Focal length, resolution and bandwidth of a nickel zone plate

THE PLATE AND THE CONVENTIONS

A flat circular plate of diameter D carries N concentric zones. N is even and counts open and covered zones together. The zone boundaries lie at

r_n = (D/2) √(n/N), n = 0, 1, …, N.

Odd zones are open. Even zones carry nickel of one thickness, with complex amplitude transmission t relative to an open zone, t ≠ 1. A plane wave of wavelength λ arrives at normal incidence.

Four quantities need a definition.

- w = r_N − r_(N−1) is the width of the outermost zone.
- f is the first-order focal length: the distance behind the plate at which the path to the axis grows by λ/2 per zone.
- δ is the Rayleigh resolution. Two equal, mutually incoherent distant points count as just resolved when the centre of one image falls on the first zero of the other. So δ is the radius of the first zero around the focus.
- Δλ is the full width of a wavelength band centred on λ₀, with the observation plane fixed at f₀ = f(λ₀).

The result to derive, for many zones and a small aperture, is

f = D w/λ, δ = 1.22 w, Δλ/λ₀ ≈ 1/N.

Both routes use one piece of geometry. Pause: what is r_N² − r_(N−1)², written first with N and then with w?

Answer: the boundary rule gives D²/(4N). Factoring the difference of squares gives w(D − w). Hence

w(D − w) = D²/(4N),

and for w ≪ D this becomes w = D/(4N), or N = D/(4w).

ROUTE 1: COUNTING PATHS AND ADDING WAVELETS

Step 1. The focal length

Let every element of the plate send a wavelet to a point on the axis at distance z. Its path is

√(z² + r²) = z + r²/(2z) − r⁴/(8z³) + …

The small-aperture limit keeps the first two terms. The path from boundary n then exceeds z by r_n²/(2z) = n D²/(8Nz), so each zone adds the same amount.

Pause: at which z is that amount half a wavelength?

Answer: D²/(8Nz) = λ/2 gives

f = D²/(4Nλ) = w(D − w)/λ → D w/λ for w ≪ D.

Step 2. Do the wavelets add up there?

Use the variable s = r²/(λf) = 4N r²/D². Zone n covers n − 1 < s < n, equal steps of s are equal areas, and the wavelet phase is πs. An open zone contributes

∫ exp(iπs) ds = 2i/π,

and a covered zone contributes −2i t/π. There are N/2 zones of each kind, so the sum is

U(0) = (iN/π)(1 − t).

Pause: what does the nickel change?

Answer: it changes the common factor 1 − t. All zone pairs stay in phase with each other for any t ≠ 1, and f does not contain t.

Step 3. The resolution

Move the observation point a distance ρ off the axis in the focal plane. The path changes by −rρ cos φ/f, apart from a term shared by all wavelets. The average over the azimuth φ multiplies the ring at radius r by the Bessel function J₀(2πrρ/(λf)). With v = πDρ/(λf) this factor is J₀(v√(s/N)).

For N → ∞ at fixed v, the factor is constant across a zone pair. Each pair again contributes (2i/π)(1 − t), and the sum over pairs becomes an integral over τ = s/N:

U(ρ)/U(0) = ∫₀¹ J₀(v√τ) dτ = 2J₁(v)/v.

Pause: where is the first dark ring?

Answer: at the first positive zero of J₁, v₁ = 3.8317. Solving v = v₁ for ρ and inserting λf = D w gives

δ = v₁λf/(πD) = (v₁/π) w = 1.22 w.

Step 4. The bandwidth

Keep the observation plane at f₀ and change the wavelength to λ₀ + ε. The rim path still exceeds the central path by Nλ₀/2, because that is a length fixed by geometry. Its phase was πN and is now πNλ₀/(λ₀ + ε). To first order in ε, the slip is

−πNε/λ₀ at the rim, and the fraction s/N of this inside.

Take as criterion that the rim may slip by a quarter of a wave, π/2, at either edge of the band.

Pause: the band reaches from −|ε| to +|ε|. What is its full relative width?

Answer: πN|ε|/λ₀ = π/2 gives |ε|/λ₀ = 1/(2N), and Δλ = 2|ε|, so

Δλ/λ₀ = 1/N.

The criterion fixes how much axial intensity survives at the band edge, relative to the focus:

|∫₀¹ exp(iπτ/2) dτ|² = 8/π² = 0.811.

ROUTE 2: LOCAL GRATINGS AND RAYS

Step 1. The focal length

Now forget path counting. Near radius r the plate resembles a straight grating whose period p is one open plus one covered zone. Treating n as continuous in the boundary rule,

p(r) = 2 dr/dn = D²/(4Nr).

The grating equation sends the first-order ray towards the axis at sin θ = λ/p.

Pause: the outer rays start farther from the axis but bend more. Where does each ray cross the axis?

Answer: for small θ the crossing distance is

r/θ = rp/λ = D²/(4Nλ).

The radius has cancelled, so all first-order rays meet at one point. With the shared geometry, f = D w/λ for w ≪ D.

Step 2. The resolution

Rays are normals to a wavefront. Since these rays meet at one point, their wavefront is a sphere about it, and they arrive in phase. Near the focus each ray acts as a plane wave with transverse wave number

q = 2π/p = 8πNr/D².

Since q is proportional to r, the evenly lit plate becomes an evenly filled disc in the plane of transverse wave vectors. Its radius is Q = 4πN/D = π/w.

Pause: you want the field at distance x from the focus. How would you slice the disc to avoid a double integral?

Answer: cut it into strips of constant q_x. Waves in one strip share the phase q_x x, and the strip has length 2√(Q² − q_x²). Therefore

E(x)/E(0) = (1/(πQ²)) ∫ 2√(Q² − q_x²) cos(q_x x) dq_x, from −Q to Q.

Expand the cosine. The average of q_x^(2k) over the disc is Q^(2k) (2k)!/(4^k k!(k+1)!), and the factor (2k)! cancels against the cosine series:

E(x)/E(0) = Σ (−y)^k/(k!(k+1)!), k = 0, 1, 2, …, with y = (Qx/2)².

The first positive root is y₁ = 3.6705. Hence

δ = 2√y₁/Q = (2√y₁/π) w = 1.22 w.

Step 3. The bandwidth

At wavelength λ₀ + ε the ray from radius r leaves at θ = (λ₀ + ε)/p = (1 + ε/λ₀) r/f₀.

Pause: how far from the axis does it strike the plane at f₀?

Answer: at height r − f₀θ = −rε/λ₀. The rim ray, r = D/2, with |ε| = Δλ/2 at the band edge, sets the blur radius

b = DΔλ/(4λ₀).

Take as criterion that b may not exceed δ. Then

Δλ/λ₀ ≤ 4δ/D = 1.22 × 4w/D = 1.22/N.

The two routes share the scaling 1/N. Their prefactors, 1 and 1.22, differ because the criteria differ: one limits a phase slip, the other a ray displacement. This is the meaning of "about 1/N".

How much axial intensity survives at the band edge under each criterion? The curve shows this intensity relative to the focus at λ₀, for many zones and with the observation plane fixed at f₀, against the full bandwidth in units of λ₀/N. It falls smoothly through both limits, with 0.811 left at the quarter-wave limit and 0.729 at the ray-blur limit, and reaches zero only at a bandwidth of 4 units.

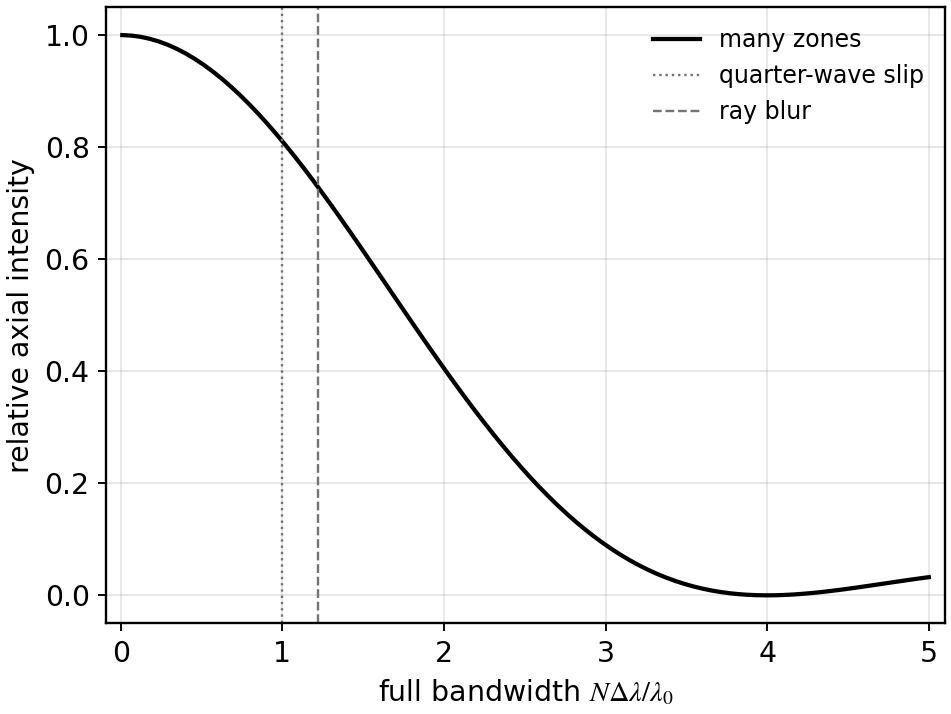

A WORKED PLATE AT THE OXYGEN K EDGE

Take a nickel zone plate with D = 80 µm and N = 500. The O K edge is represented by an assumed photon energy of 540 eV, so the numbers below belong to this model. The wavelength is λ₀ = hc/E = 2.30 nm.

Pause: estimate w, f and δ before reading on.

Outermost zone width: w = 40.0 nm
Focal length: f = 1.39 mm
Rayleigh resolution: δ = 48.8 nm
Full bandwidth, quarter-wave criterion: ΔE = E/N = 1.08 eV
Full bandwidth, ray-blur criterion: ΔE = 1.32 eV

The energy widths follow from E = hc/λ, which gives ΔE/E = Δλ/λ₀ to first order.

Two checks apply to this plate. The first path term dropped in Route 1, r⁴/(8f³), is 0.051 λ₀ at the rim, below the quarter wave used as the criterion. For opaque nickel, t = 0, the geometric sum over the 250 open zones at the long-wavelength edge of the band 1/N gives a relative axial intensity of 0.813, beside the large-N value 0.811.

Last prediction: halve N at fixed D and λ₀. What happens to w, f, δ and the bandwidth?

Answer: in the limit of many zones and a small aperture all four are doubled. The relations are w = D/(4N), f = D²/(4Nλ₀), δ ∝ w and Δλ/λ₀ ∝ 1/N.

WHAT EACH ROUTE ASSUMES

Both routes assume

- plane-wave illumination at normal incidence, uniform over the plate;
- a thin plate with the stated boundary rule and nickel of one thickness;
- many zones, so that w ≪ D;
- a scalar wave and the first diffraction order;
- a band narrow enough for terms of order (ε/λ₀)² to be dropped.

Route 1 assumes in addition

- wavelets of equal strength from equal areas, with no dependence on direction;
- a path expansion cut after r²/(2z), which requires (D/2)⁴/(8f³) ≪ λ;
- a quarter-wave slip at the rim as the limit for the band.

Route 2 assumes in addition

- a period that changes little from one zone pair to the next, so that the grating equation holds locally;
- small angles, sin θ ≈ tan θ ≈ θ;
- equal first-order amplitude from equal areas, and rays that are normals to a wavefront;
- a geometric blur radius no larger than δ as the limit for the band.

Route 1 obtains the focus from a condition on phase, Route 2 from a condition on direction. They agree on f and δ in the common limit, and on the bandwidth up to the factor set by the chosen criterion.